\paragraph{Beside the statement of the shift.}
An alternating mask has clear spaces of width $w$ at the printed pitch $p$, with phases in turn $0$ and $\pi+\delta$. For small $\delta$, adjacent dark lines move in opposite directions through focus, each by
\begin{equation}
\Delta_{\min}=\frac{p\,\delta\,\sin\psi}{4\pi S},\qquad
\psi=\frac{\pi\lambda z}{4p^{2}},\quad S=\frac{\sin q}{q},\quad q=\frac{\pi w}{2p}.
\label{min}
\end{equation}
The subscript names the assumption examined here: the position of a line is taken to be the position of its intensity minimum. A printed line has two edges, and its centre is the midpoint between them. The comments below derive how far that midpoint moves.

\paragraph{Beside ``orders 0 and $\pm1$''.}
All lengths are at wafer scale. The mask is thin, its lines are opaque, and the illumination is one coherent plane wave at normal incidence. The field is polarised along the lines, so amplitudes add as scalars, and defocus is the sole aberration. The image lies in air. Space centres are at $x=0$ (transmission $1$) and $x=p$ (transmission $-e^{i\delta}$), so the mask period is $2p$ and order $n$ leaves at $\sin\theta_n=n\lambda/(2p)$. The numerical aperture is taken to lie between $\lambda/(2p)$ and $\lambda/p$, which admits orders $0$ and $\pm1$ and blocks the rest.

The Fourier integral over one period gives the amplitudes
\begin{equation}
c_0=\frac{w}{2p}\left(1-e^{i\delta}\right)=-\,i\,\frac{w}{p}\,e^{i\delta/2}\sin\frac{\delta}{2},
\qquad
c_{\pm1}=\frac{w}{2p}\,S\left(1+e^{i\delta}\right)=\frac{w}{p}\,S\,e^{i\delta/2}\cos\frac{\delta}{2}.
\label{orders}
\end{equation}
The phase error therefore creates a zero order in quadrature with the first orders. That quarter-cycle offset is why the shift vanishes at focus.

\paragraph{Beside the defocus phase.}
With time factor $e^{-i\omega t}$ and $z$ measured from focus along the direction of propagation, a first order gains the phase $(2\pi z/\lambda)(\cos\theta_1-1)$ relative to the zero order. To second order in $\sin\theta_1=\lambda/(2p)$ this is
\begin{equation}
-\frac{2\pi z}{\lambda}\,\frac{1}{2}\left(\frac{\lambda}{2p}\right)^{2}=-\frac{\pi\lambda z}{4p^{2}}=-\psi .
\end{equation}
This quadratic form of the phase is kept as a premise throughout.

\paragraph{Beside the intensity: complete the square.}
Write $u=\pi x/p$. Summing the three orders and taking the squared modulus gives
\begin{equation}
I(u)=\left(\frac{w}{p}\right)^{2}\left[\left(2S\cos\frac{\delta}{2}\cos u+\sin\frac{\delta}{2}\sin\psi\right)^{2}+\sin^{2}\frac{\delta}{2}\,\cos^{2}\psi\right].
\label{int}
\end{equation}
The second term does not depend on position. The minimum therefore lies where the first bracket vanishes,
\begin{equation}
\cos u=-a,\qquad a=\frac{\tan(\delta/2)\,\sin\psi}{2S}.
\label{a}
\end{equation}
Near the line at $u=\pi/2$ put $u=\pi/2+v$, so that $\cos u=-\sin v$ and the minimum sits at $\sin v=a$. For small $\delta$ this gives $v=\delta\sin\psi/(4S)$, and multiplication by $p/\pi$ returns \eqref{min}. Near $u=3\pi/2$ the sign of $v$ reverses, which is the opposite motion of the neighbour.

\paragraph{Beside ``the line moves'': where the assumption enters.}
It enters at \eqref{a}, when the zero of the bracket is called the position of the line. To drop it, let a line be the region where $I$ is below a fixed threshold $I_t$. For $\delta=0$ the intensity is $(w/p)^2\,4S^2\cos^2u$, which contains no $\psi$. The error-free line thus keeps its width $\ell$ at every defocus within this model, and one threshold serves for all $z$:
\begin{equation}
I_t=\left(\frac{w}{p}\right)^{2}4S^{2}\sin^{2}\beta,\qquad \beta=\frac{\pi\ell}{2p}.
\end{equation}
With the phase error present, setting $I=I_t$ in \eqref{int} gives the two edges
\begin{equation}
\sin v=a\pm b,\qquad
b=\frac{\sqrt{4S^{2}\sin^{2}\beta-\sin^{2}(\delta/2)\cos^{2}\psi}}{2S\cos(\delta/2)} .
\label{edges}
\end{equation}
Both edges exist when the root is real and $|a|+b<1$. To first order in $\delta$, $b=\sin\beta$.

\paragraph{Beside the minimum: the first correction.}
Measure the edges from the minimum by $v=\arcsin a+\eta$. To first order in $a$, and up to second order in $\eta$, \eqref{edges} becomes
\begin{equation}
\eta-\frac{a}{2}\,\eta^{2}=\pm b
\quad\Longrightarrow\quad
\eta=\pm b+\frac{a}{2}\,b^{2}.
\end{equation}
The terms $\pm b$ cancel in the midpoint, while the terms $ab^2/2$ have the same sign at both edges and survive. The dark well is skewed: away from its lowest point, its two walls lean in the direction of the shift. Since $b^2=\beta^2$ at leading order in the line width, the midpoint moves by
\begin{equation}
\Delta_{\rm c}=\Delta_{\min}\left(1+\frac{\beta^{2}}{2}+\dots\right)
=\Delta_{\min}\left(1+\frac{\pi^{2}\ell^{2}}{8p^{2}}+\dots\right).
\label{first}
\end{equation}
The correction is relative. It does not fade as $\delta$ becomes small, because the shift and its correction are both linear in $\delta$.

\paragraph{Beside the dots: the sum in closed form.}
The midpoint of the edges in \eqref{edges} is
\begin{equation}
v_{\rm c}=\tfrac12\left[\arcsin(a+b)+\arcsin(a-b)\right].
\label{mid}
\end{equation}
Its derivative with respect to $a$ at $a=0$ is $1/\sqrt{1-b^2}$, which equals $1/\cos\beta$ at this order. Hence, to first order in $\delta$ and for any $\ell<p$,
\begin{equation}
\Delta_{\rm c}=\frac{p\,\delta\,\sin\psi}{4\pi S\cos\beta}.
\label{full}
\end{equation}
The limit $\ell\to0$, taken after the expansion in $\delta$, restores \eqref{min}. The assumption is thus one of narrow lines.

\paragraph{Beside the factor $1/\cos\beta$: a second route.}
An edge moves by minus the change in intensity divided by the slope. Leaving out the common factor $(w/p)^2$, the change linear in $\delta$ is $2\delta S\sin\psi\cos u$, and the error-free slope is $-8S^2\cos u\sin u$. Their ratio gives
\begin{equation}
\delta u=\frac{\delta\,\sin\psi}{4S\sin u}.
\end{equation}
The factor $\cos u$, which has opposite signs at the two edges of a line, has cancelled, so both edges move the same way. At $u=\pi/2\pm\beta$ the remaining $\sin u$ is $\cos\beta$, in agreement with \eqref{full}. Around $3\pi/2$ it is $-\cos\beta$, and the motion reverses. The line width is unchanged to first order in $\delta$.

\paragraph{Beside the numbers: an F$_2$ laser image.}
Take $\lambda=157$ nm, $p=180$ nm, $w=90$ nm, a phase error of 3 degrees and $z=100$ nm. The required numerical aperture then lies between 0.436 and 0.872. The threshold is set so that the error-free line prints at the mask width, $\ell=p-w=90$ nm. With $\psi=0.381$ rad, $S=0.900$ and $\beta=0.785$ rad, the three stages of the derivation give:
\begin{center}
\begin{tabular}{lc}
Position of the line & Shift (nm) \\ \hline
Intensity minimum, \eqref{min} & 0.309 \\
With the first correction, \eqref{first} & 0.405 \\
Midpoint of the edges, \eqref{full} & 0.438
\end{tabular}
\end{center}
The first correction adds 30.8\% to the shift of the minimum, and the closed form adds 41.4\%. The first correction therefore supplies 74.5\% of the full change.

The expansion in $\delta$ can be tested separately. Inserting \eqref{edges} in \eqref{mid} without expanding gives 0.4378 nm, against 0.4376 nm from \eqref{full}, a difference of 0.043\%. The disagreement with \eqref{min} thus comes from the finite line width, not from the size of the phase error.

\paragraph{Beside the exposure dose.}
Equation \eqref{min} contains no threshold, but \eqref{full} does, through $\ell$. Keep the mask and defocus fixed, and let other thresholds give assumed error-free widths of 30 nm and 60 nm:
\begin{center}
\begin{tabular}{cccc}
$\ell$ (nm) & $1+\beta^2/2$ & $1/\cos\beta$ & $\Delta_{\rm c}$ (nm) \\ \hline
30 & 1.034 & 1.035 & 0.320 \\
60 & 1.137 & 1.155 & 0.357 \\
90 & 1.308 & 1.414 & 0.438
\end{tabular}
\end{center}
A wider line shifts further, although the phase error and the position of the minimum are the same in every row.

The plot below shows the three stages of the derivation against the error-free line width $\ell$, with $\lambda=157$ nm, $p=180$ nm, $w=90$ nm, a phase error of 3 degrees and $z=100$ nm held fixed. For narrow lines all three agree. As $\ell$ grows, the midpoint of the edges moves ever further than the minimum, and the first correction falls increasingly short of the closed form.

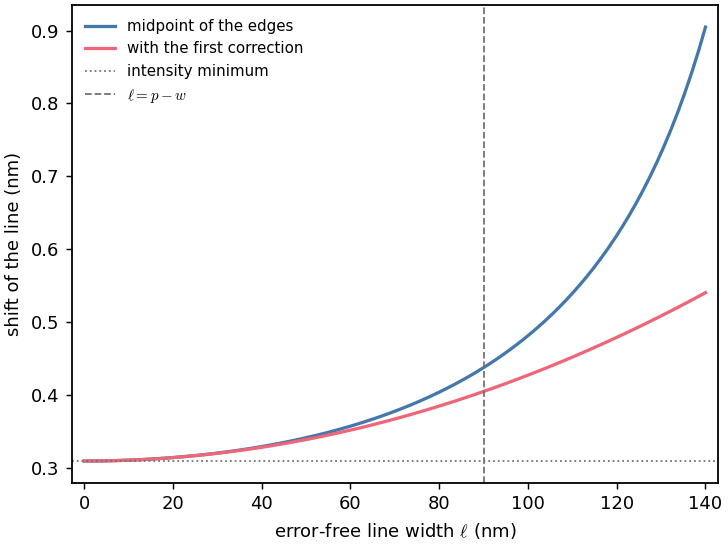

\paragraph{Beside ``oppositely'': what the spaces do.}
For $\delta\sin\psi>0$ the line at $p/2$ moves to the right and the one at $-p/2$ to the left. The space between them, which has transmission $1$, widens by $2\Delta_{\rm c}$. The next space narrows by the same amount, so neighbouring spaces differ in width by
\begin{equation}
4\Delta_{\rm c}=\frac{p\,\delta\,\sin\psi}{\pi S\cos\beta}.
\end{equation}
In the F$_2$ setting this difference is 1.75 nm, whereas four times the shift of the minimum would give 1.24 nm. Changing the sign of $z$ exchanges the wide and narrow spaces and leaves the factor $1/\cos\beta$ as it is.

\paragraph{Beside the inverse use.}
If the phase error is to be found from measured line centres, \eqref{full} gives
\begin{equation}
\delta=\frac{4\pi S\cos\beta}{p\,\sin\psi}\,\Delta_{\rm c}.
\end{equation}
Leaving out $\cos\beta$ replaces $\delta$ by $\delta/\cos\beta$: in this setting a phase error of 3 degrees would be read as 4.24 degrees. The factor does not depend on $z$, so adding more focus settings to the fit leaves this bias unchanged. Measuring $\ell$ along with the centres supplies $\beta$ and removes it.